\section*{Breakdown of the orbital picture in a quasi-continuum model}

\subsection*{1. Premises and conventions}

Frequencies are measured in energy units. $H$ is the electronic Hamiltonian of a molecule at fixed nuclei, and $c_p$ removes an electron from spin orbital $p$. The indices $p,i,j$ denote occupied orbitals and $a$ a virtual one. Three premises define the model.

\begin{itemize}
\item[(P1)] The neutral ground state is represented by its Hartree--Fock determinant $|\Phi\rangle$, of energy $\mathcal{E}_{\mathrm{HF}}$. The one-hole (1h) state $|h\rangle=c_p|\Phi\rangle$ is then normalised.
\item[(P2)] The states of the ion are expanded in this single 1h state and in two-hole--one-particle (2h1p) configurations $c_a^\dagger c_ic_j|\Phi\rangle$. Let $K$ be the operator $\mathcal{E}_{\mathrm{HF}}-H$ projected on this space. The 2h1p block of $K$ is diagonalised first, giving states $|n\rangle$ and levels $E_n$. States with no coupling to $|h\rangle$ carry none of its weight and are dropped.
\item[(P3)] The remaining levels form a ladder of spacing $d>0$ with $n=-M,\dots,M$. Each is coupled to $|h\rangle$ with the same strength $V>0$, the phases being absorbed in $|n\rangle$. The limit $M\to\infty$ is taken at fixed $V$ and $d$.
\end{itemize}

By Koopmans' theorem $\langle h|K|h\rangle$ is the orbital energy $\varepsilon$ of $p$. The matrix of $K$ is therefore
\begin{equation}
\langle h|K|h\rangle=\varepsilon,\qquad
\langle n|K|h\rangle=V,\qquad
\langle n|K|m\rangle=E_n\delta_{nm},\qquad E_n=E_0+nd .
\label{eq:K}
\end{equation}
The ladder is numbered so that $E_0\le\varepsilon<E_1$. Two dimensionless parameters remain, the coupling $\kappa$ and the offset $\beta$:
\begin{equation}
\kappa=\frac{\pi V}{d},\qquad \beta=\frac{\varepsilon-E_0}{d},\qquad 0\le\beta<1 .
\label{eq:par}
\end{equation}

An eigenvalue $\omega_k$ of $K$, with normalised eigenvector $|\Psi_k\rangle$, is a line at the ionisation energy $I_k=-\omega_k$. The electron-removal part of the Green's function is, for complex $z$,
\begin{equation}
G(z)=\langle h|(z-K)^{-1}|h\rangle=\sum_k\frac{Z_k}{z-\omega_k},
\qquad Z_k=|\langle\Psi_k|h\rangle|^2 .
\label{eq:G}
\end{equation}
The residue $Z_k$ is the pole strength, or weight, of line $k$. For finite $M$ completeness gives $\sum_kZ_k=1$.

\emph{Definition.} A main line is a line with $Z_k>1/2$. Weights that sum to one admit at most one main line. The orbital picture holds for orbital $p$ if a main line exists, and breaks down otherwise. Without coupling there is a main line of weight one at $I=-\varepsilon$.

\subsection*{2. Dyson equation}

Let $|\psi\rangle$ solve $(z-K)|\psi\rangle=|h\rangle$, so that $G(z)$ is its component $\psi_h$. With \eqref{eq:K} the components obey
\begin{equation}
(z-\varepsilon)\psi_h-V\sum_n\psi_n=1,\qquad
(z-E_n)\psi_n-V\psi_h=0 .
\label{eq:rows}
\end{equation}
The second equation gives $\psi_n=V\psi_h/(z-E_n)$. Insertion in the first eliminates the 2h1p states:
\begin{equation}
G(z)=\frac{1}{z-\varepsilon-\Sigma_M(z)},\qquad
\Sigma_M(z)=\sum_{n=-M}^{M}\frac{V^2}{z-E_n}.
\label{eq:dyson}
\end{equation}
The self-energy $\Sigma_M$ is quadratic in $V$, while $G$ contains all orders.

An eigenvector obeys \eqref{eq:rows} with $z=\omega_k$ and with the $1$ replaced by $0$. No eigenvalue coincides with a ladder level. Indeed, for $\omega_k=E_n$ row $n$ forces $\psi_h=0$, the other ladder rows then force $\psi_m=0$ for $m\ne n$, and the first row forces $\psi_n=0$. The elimination is thus allowed at every eigenvalue, and gives
\begin{equation}
\omega_k-\varepsilon=\Sigma_M(\omega_k).
\label{eq:pole}
\end{equation}
The normalisation $|\psi_h|^2+\sum_n|\psi_n|^2=1$ fixes the weight $Z_k=|\psi_h|^2$:
\begin{equation}
\frac{1}{Z_k}=1+\sum_{n=-M}^{M}\frac{V^2}{(\omega_k-E_n)^2}=1-\Sigma_M'(\omega_k).
\label{eq:res}
\end{equation}
This agrees with the residue of \eqref{eq:dyson} at a simple zero of its denominator.

\subsection*{3. Summing the ladder}

Put $\xi=(z-E_0)/d$ and combine the terms $n$ and $-n$:
\begin{equation}
\Sigma_M(z)=\frac{V^2}{d}\left[\frac1\xi+\sum_{n=1}^{M}\frac{2\xi}{\xi^2-n^2}\right].
\end{equation}
The paired terms fall off as $n^{-2}$, so the series converges uniformly on compact sets that contain no integer. Its limit is the partial-fraction expansion of $\pi\cot\pi\xi$. Hence
\begin{equation}
\Sigma(z)=\frac{\pi V^2}{d}\cot\frac{\pi(z-E_0)}{d}
=\frac{\Gamma}{2}\cot\pi\xi ,
\label{eq:sigma}
\end{equation}
where
\begin{equation}
\Gamma=\frac{2\pi V^2}{d},\qquad
\frac{\Gamma}{2}=\kappa V=\frac{\kappa^2d}{\pi}.
\label{eq:Gamma}
\end{equation}
By Weierstrass's theorem a locally uniformly convergent series of analytic functions may be differentiated term by term. Equations \eqref{eq:dyson}, \eqref{eq:pole} and \eqref{eq:res} therefore carry over with $\Sigma$ in place of $\Sigma_M$. From here on $G$ denotes this limit.

The poles of $G$ stay on the real axis, because
\begin{equation}
\operatorname{Im}\,[z-\varepsilon-\Sigma(z)]
=\operatorname{Im}z\left[1+\sum_n\frac{V^2}{|z-E_n|^2}\right]
\end{equation}
does not vanish for $\operatorname{Im}z\ne0$. At a ladder level $\Sigma$ has a pole and $G$ a zero.

\subsection*{4. Line positions}

Measure the frequency from the hole level in units of the spacing, $y=(\omega-\varepsilon)/d$, so that $\xi=y+\beta$. By \eqref{eq:sigma} and \eqref{eq:Gamma} the pole condition reads
\begin{equation}
y=\frac{\kappa^2}{\pi}\cot\pi(y+\beta).
\label{eq:cot}
\end{equation}
Consider the gap $E_k<\omega<E_{k+1}$. There the angle $\pi(y+\beta-k)$ lies in $(0,\pi)$, where the cotangent is one-to-one. With the principal branch of the arctangent, \eqref{eq:cot} is equivalent to
\begin{equation}
\pi(y+\beta-k)=\frac{\pi}{2}-\arctan\frac{\pi y}{\kappa^2}.
\end{equation}
Collecting the terms in $y$ gives
\begin{equation}
\varphi(y_k)=k+\frac12-\beta,\qquad
\varphi(y)=y+\frac1\pi\arctan\frac{\pi y}{\kappa^2}.
\label{eq:phase}
\end{equation}
The function $\varphi$ is odd and unbounded, and its slope is
\begin{equation}
\varphi'(y)=1+\frac{\kappa^2}{\kappa^4+\pi^2y^2}>1 .
\label{eq:slope}
\end{equation}
Three consequences follow.

\begin{itemize}
\item[(a)] Equation \eqref{eq:phase} has one solution for each integer $k$. Each gap holds one line, and $k$ labels that gap from now on.
\item[(b)] The distance $|y_k|$ from the hole level is a strictly increasing function of $|k+\frac12-\beta|$.
\item[(c)] Since $\varphi(0)=0$ and $\varphi'>1$, the solution $y_k$ lies between $0$ and $k+\frac12-\beta$, strictly so unless both vanish.
\end{itemize}

\subsection*{5. Line weights}

Differentiate \eqref{eq:sigma} and use \eqref{eq:res}:
\begin{equation}
\frac{1}{Z_k}=1+\frac{\kappa^2}{\sin^2\pi(y_k+\beta)}
=1+\kappa^2+\kappa^2\cot^2\pi(y_k+\beta).
\label{eq:sin}
\end{equation}
At a pole the cotangent is fixed by $\omega_k-\varepsilon=\kappa V\cot\pi(y_k+\beta)$. The last term of \eqref{eq:sin} is thus $(\omega_k-\varepsilon)^2/V^2$. Multiply numerator and denominator of $Z_k$ by $V^2$ and use $\kappa V=\Gamma/2$:
\begin{equation}
Z_k=\frac{V^2}{(\omega_k-\varepsilon)^2+V^2+(\Gamma/2)^2}.
\label{eq:Z}
\end{equation}
In reduced variables $Z_k=Z(y_k)$, with
\begin{equation}
Z(y)=\frac{1}{1+\kappa^2+\pi^2y^2/\kappa^2}
=\frac{\kappa^2}{\kappa^2+\kappa^4+\pi^2y^2}.
\label{eq:Zy}
\end{equation}
All weights lie on one Lorentzian envelope centred at $\varepsilon$. The envelope does not depend on $\beta$; the offset selects the points $y_k$ at which it is sampled.

\emph{Sum rule.} It remains to show that no weight is lost in the limit $M\to\infty$. Take the square $C_L$ centred at $E_0$, with sides parallel to the axes and half-side $(L+\frac12)d$, where $L$ is a positive integer. For real $r$ and $t$,
\begin{equation}
|\cot(r+\mathrm{i}t)|^2=\frac{\cos^2r+\sinh^2t}{\sin^2r+\sinh^2t}.
\end{equation}
On the vertical sides $\cos r=0$, so the modulus is at most $1$. On the horizontal sides it is at most $\coth|t|<\coth(\pi/2)$. Hence $\Sigma$ is bounded on $C_L$ independently of $L$, and $G(z)=1/(z-E_0)+O(L^{-2})$ there. The perimeter grows as $L$, so the remainder contributes $O(L^{-1})$ to a contour integral. The residue theorem gives
\begin{equation}
\sum_{k=-\infty}^{\infty}Z_k=\lim_{L\to\infty}\frac{1}{2\pi\mathrm{i}}\oint_{C_L}G(z)\,\mathrm{d}z=1 .
\label{eq:sum}
\end{equation}
Likewise $G(z')/(z'-z)$ is $O(L^{-2})$ for $z'$ on $C_L$, and its integral tends to zero. Its residues are $G(z)$ and $Z_k/(\omega_k-z)$. The pole expansion in \eqref{eq:G} therefore holds for the infinite ladder as well.

\subsection*{6. The strongest line}

By \eqref{eq:Zy} the weight falls with $|y|$. By (b) the strongest line is the one with the least $|k+\frac12-\beta|$. For $0<\beta<1$ this is $k=0$, the line in the gap that contains $\varepsilon$. For $\beta=0$ the lines $k=0$ and $k=-1$ are equally strong. In both cases the largest weight is $Z_0$.

By (c), $0\le|y_0|<\frac12$. Insertion in \eqref{eq:Zy} encloses the largest weight:
\begin{equation}
\frac{1}{1+\kappa^2+\pi^2/(4\kappa^2)}<Z_0\le Z_{\max},\qquad
Z_{\max}=\frac{1}{1+\kappa^2}=\frac{1}{1+\pi^2V^2/d^2}.
\label{eq:bound}
\end{equation}
Equality requires $y_0=0$, which by \eqref{eq:phase} means $\beta=\frac12$. The upper bound is thus attained if and only if the hole level lies midway between two ladder levels. At fixed $\kappa$, $Z_0$ decreases as $|\beta-\frac12|$ grows.

\emph{Weak coupling.} Fix $0<\beta<1$ and let $\kappa\to0$. By (c), $y_0+\beta$ stays between $\beta$ and $\frac12$, so the cotangent in \eqref{eq:cot} is bounded and $y_0=O(\kappa^2)$. Equations \eqref{eq:cot} and \eqref{eq:sin} then give
\begin{equation}
y_0=\frac{\kappa^2}{\pi}\cot\pi\beta+O(\kappa^4),\qquad
Z_0=1-\frac{\kappa^2}{\sin^2\pi\beta}+O(\kappa^4).
\end{equation}
The line tends to the Koopmans energy. By \eqref{eq:sum} all other lines together carry a weight of order $\kappa^2$.

\emph{Strong coupling.} For $\kappa\to\infty$ the ratio of the two bounds in \eqref{eq:bound} tends to one. For every offset, then,
\begin{equation}
Z_0\sim\frac{1}{\kappa^2}=\frac{2d}{\pi\Gamma}.
\end{equation}

\subsection*{7. Criterion for a main line}

By \eqref{eq:Zy} the condition $Z_0>\frac12$ is equivalent to
\begin{equation}
\pi^2y_0^2<\kappa^2(1-\kappa^2).
\label{eq:crit}
\end{equation}
For $\kappa\ge1$ the right side is not positive, and the condition fails at every offset. With \eqref{eq:Gamma} this sufficient condition for breakdown has three equivalent forms:
\begin{equation}
V\ge\frac{d}{\pi}\quad\Longleftrightarrow\quad
\Gamma\ge\frac{2d}{\pi}\quad\Longleftrightarrow\quad
\Gamma\ge2V .
\label{eq:break}
\end{equation}
It involves the product of the coupling and the level density $1/d$. A given $V$, however small, destroys the main line if the ladder is dense enough.

For $\kappa<1$ the outcome depends on the offset. Condition \eqref{eq:crit} becomes $|y_0|<y_c$, with $y_c=\kappa\sqrt{1-\kappa^2}/\pi$. Since $\varphi$ is odd and increasing, \eqref{eq:phase} turns this into $|\beta-\frac12|<\varphi(y_c)$. Now $\arctan(\sqrt{1-\kappa^2}/\kappa)=\arccos\kappa$ for $0<\kappa<1$. A main line therefore exists if and only if
\begin{equation}
\left|\beta-\frac12\right|<\frac{P(\kappa)}{2},\qquad
P(\kappa)=\frac{2}{\pi}\left[\arccos\kappa+\kappa\sqrt{1-\kappa^2}\right].
\label{eq:P}
\end{equation}
The end values are $P(0)=1$ and $P(1)=0$, and in between
\begin{equation}
P'(\kappa)=-\frac{4\kappa^2}{\pi\sqrt{1-\kappa^2}}<0 .
\end{equation}
So $P$ is the fraction of offsets for which a main line survives. The allowed interval shrinks about $\beta=\frac12$ and closes at $V=d/\pi$. The resonant offset $\beta=0$ lies outside it for every $V>0$, in agreement with the two equally strong lines found in Section 6.

The largest weight $Z_0$ is plotted against the coupling $\kappa$ for the midway offset $\beta=\frac12$, an assumed intermediate offset $\beta=$ 0.2, and the resonant offset $\beta=0$. The midway curve is the bound $Z_{\max}$ and crosses the threshold $\frac12$ at $\kappa=1$; the intermediate curve crosses it at a weaker coupling, and the resonant one stays below it for every $\kappa>0$. At strong coupling the three curves merge, and the offset no longer matters.

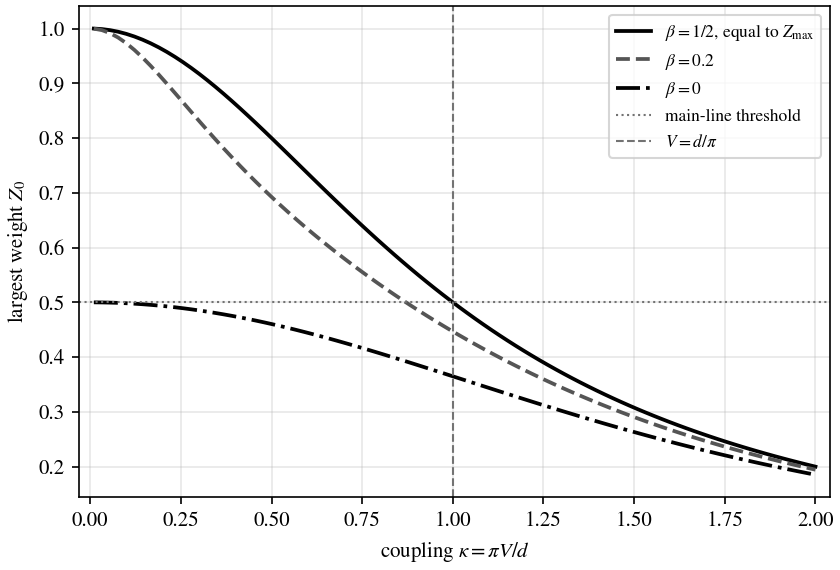

\subsection*{8. Distribution of the weight}

The envelope \eqref{eq:Z} has the full width at half maximum $2\sqrt{V^2+(\Gamma/2)^2}$, which exceeds $\Gamma$. The weight per unit energy also involves the density of lines, and by \eqref{eq:phase} and \eqref{eq:slope} the lines crowd together near $\varepsilon$.

\emph{Average over offsets.} Define the spectral function $A(\omega)=\sum_kZ_k\,\delta(\omega-\omega_k)$. Slide the ladder at fixed $\varepsilon$, and let a bar denote the uniform average over $\beta$. As $k$ runs over the integers and $\beta$ over $[0,1)$, the variable $s=k+\frac12-\beta$ covers the real line once. Substituting $s=\varphi(y)$ gives, for an integrable function $f$,
\begin{equation}
\overline{\sum_kf(y_k)}=\int_{-\infty}^{\infty}f(y)\,\varphi'(y)\,\mathrm{d}y .
\label{eq:avg}
\end{equation}
The numerator of $\varphi'$, written as one fraction, cancels the denominator of \eqref{eq:Zy}:
\begin{equation}
Z(y)\,\varphi'(y)=\frac{\kappa^2}{\kappa^4+\pi^2y^2}.
\label{eq:prod}
\end{equation}
This is the mean weight per unit $y$. Divide by $d$ and use \eqref{eq:Gamma}:
\begin{equation}
\overline{A}(\omega)=\frac1\pi\,\frac{\Gamma/2}{(\omega-\varepsilon)^2+(\Gamma/2)^2}.
\label{eq:lor}
\end{equation}
The averaged spectrum is a normalised Lorentzian of full width $\Gamma$ at every coupling. The extra $V^2$ in the denominator of \eqref{eq:Z} is compensated by the density of lines.

\emph{Number of lines.} For $N$ lines of equal weight, $\sum_kZ_k^2=1/N$. Define accordingly an effective number of lines by $1/N_{\mathrm{eff}}=\overline{\sum_kZ_k^2}$. Equations \eqref{eq:avg} and \eqref{eq:prod}, with $t=\pi y$, give
\begin{equation}
\frac{1}{N_{\mathrm{eff}}}
=\frac{\kappa^4}{\pi}\int_{-\infty}^{\infty}\frac{\mathrm{d}t}{(t^2+b_1^2)(t^2+b_2^2)}
=\frac{\kappa^4}{b_1b_2(b_1+b_2)},
\end{equation}
where $b_1=\kappa^2$ and $b_2=\kappa\sqrt{1+\kappa^2}$, and the integral is done by partial fractions. Hence
\begin{equation}
N_{\mathrm{eff}}=1+\kappa^2+\kappa\sqrt{1+\kappa^2}.
\label{eq:N}
\end{equation}
This tends to $1$ for $\kappa\to0$, equals $2+\sqrt2$ at $V=d/\pi$, and grows as $2\kappa^2=\pi\Gamma/d$ for large $\kappa$.

\emph{Continuum limit.} By \eqref{eq:G}, the function $A_\eta(\omega)=-\pi^{-1}\operatorname{Im}G(\omega+\mathrm{i}\eta)$ with $\eta>0$ is the spectrum with each line broadened to a Lorentzian of half-width $\eta$. Put $q=\mathrm{e}^{2\pi\mathrm{i}\xi}$, so that $|q|=\mathrm{e}^{-2\pi\eta/d}$ and $\cot\pi\xi=-\mathrm{i}(1+q)/(1-q)$. Then \eqref{eq:sigma} gives
\begin{equation}
\left|\Sigma(\omega+\mathrm{i}\eta)+\frac{\mathrm{i}\Gamma}{2}\right|
=\frac{\Gamma|q|}{|1-q|}\le\frac{\Gamma}{\mathrm{e}^{2\pi\eta/d}-1}.
\end{equation}
For $d\to0$ at fixed $\Gamma$ and $\eta$ the self-energy tends to $-\mathrm{i}\Gamma/2$, and $A_\eta$ to a single Lorentzian of full width $\Gamma+2\eta$. In the same limit $\kappa^2=\pi\Gamma/(2d)$ diverges, so every $Z_k$ vanishes by \eqref{eq:bound}. A single peak in a broadened spectrum therefore does not imply a main line.

\emph{Result.} Under (P1)--(P3) the self-energy is \eqref{eq:sigma}, each gap of the ladder holds one line, and the weights are \eqref{eq:Z}. No weight exceeds $1/(1+\pi^2V^2/d^2)$, and no main line exists for $V\ge d/\pi$. Below this coupling, \eqref{eq:P} decides.

\subsection*{9. Illustration: a model of the $3\sigma_g$ and $2\sigma_u$ region of CO$_2$}

Take two holes, labelled $3\sigma_g$ and $2\sigma_u$. Assume that $H$ commutes with inversion and that $|\Phi\rangle$ is even. Then $K$ has no elements between states of opposite parity. Each hole couples to its own ladder, and (P1)--(P3) are imposed on each parity separately.

All parameters are assumed, so the results belong to the model and not to the molecule. Both ladders have the assumed spacing $d=$ 0.5 eV. For $3\sigma_g$ assume $-\varepsilon=$ 39 eV, $V=$ 0.3 eV and $\beta=$ 0.5. For $2\sigma_u$ assume $-\varepsilon=$ 37.5 eV, $V=$ 0.2 eV and $\beta=$ 0.2.

Both couplings exceed $d/\pi=$ 0.159 eV, so by \eqref{eq:break} neither hole has a main line. Equations \eqref{eq:par}, \eqref{eq:Gamma}, \eqref{eq:bound} and \eqref{eq:N} give:

\begin{center}
\begin{tabular}{lcccc}
\hline
hole & $\kappa$ & $\Gamma$ (eV) & $Z_{\max}$ & $N_{\mathrm{eff}}$ \\
\hline
$3\sigma_g$ & 1.88 & 1.13 & 0.220 & 8.58 \\
$2\sigma_u$ & 1.26 & 0.503 & 0.388 & 4.60 \\
\hline
\end{tabular}
\end{center}

Solving \eqref{eq:phase} for $y_k$ gives the ionisation energies $I_k=-\varepsilon-y_kd$, and \eqref{eq:Z} gives their weights:

\begin{center}
\begin{tabular}{rcccc}
\hline
 & \multicolumn{2}{c}{$3\sigma_g$} & \multicolumn{2}{c}{$2\sigma_u$} \\
$k$ & $I_k$ (eV) & $Z_k$ & $I_k$ (eV) & $Z_k$ \\
\hline
$3$ & 37.69 & 0.042 & 36.07 & 0.019 \\
$2$ & 38.16 & 0.080 & 36.56 & 0.040 \\
$1$ & 38.60 & 0.158 & 37.02 & 0.121 \\
$0$ & 39.00 & 0.220 & 37.41 & 0.358 \\
$-1$ & 39.40 & 0.158 & 37.73 & 0.255 \\
$-2$ & 39.84 & 0.080 & 38.16 & 0.075 \\
$-3$ & 40.31 & 0.042 & 38.63 & 0.029 \\
\hline
sum & & 0.779 & & 0.896 \\
\hline
\end{tabular}
\end{center}

By \eqref{eq:sum} the lines with $|k|>3$ carry the remainder, 0.221 for $3\sigma_g$ and 0.104 for $2\sigma_u$.

The $3\sigma_g$ level lies midway between two ladder levels. Its strongest line stays at the Koopmans energy and attains the bound, yet its weight is 0.220, less than a quarter. The $2\sigma_u$ level lies off centre. Its strongest line is shifted by 0.093 eV to lower ionisation energy, and its weight 0.358 is below the bound 0.388.

At these couplings a main line requires $d>\pi V$, that is, a spacing above 0.942 eV for $3\sigma_g$ and above 0.628 eV for $2\sigma_u$. Widen the $2\sigma_u$ ladder to an assumed $d=$ 2 eV at unchanged $V$ and $\beta$. Then $\kappa=$ 0.314 and $P=$ 0.986, condition \eqref{eq:P} is met, and the main line returns with $Z_0=$ 0.821.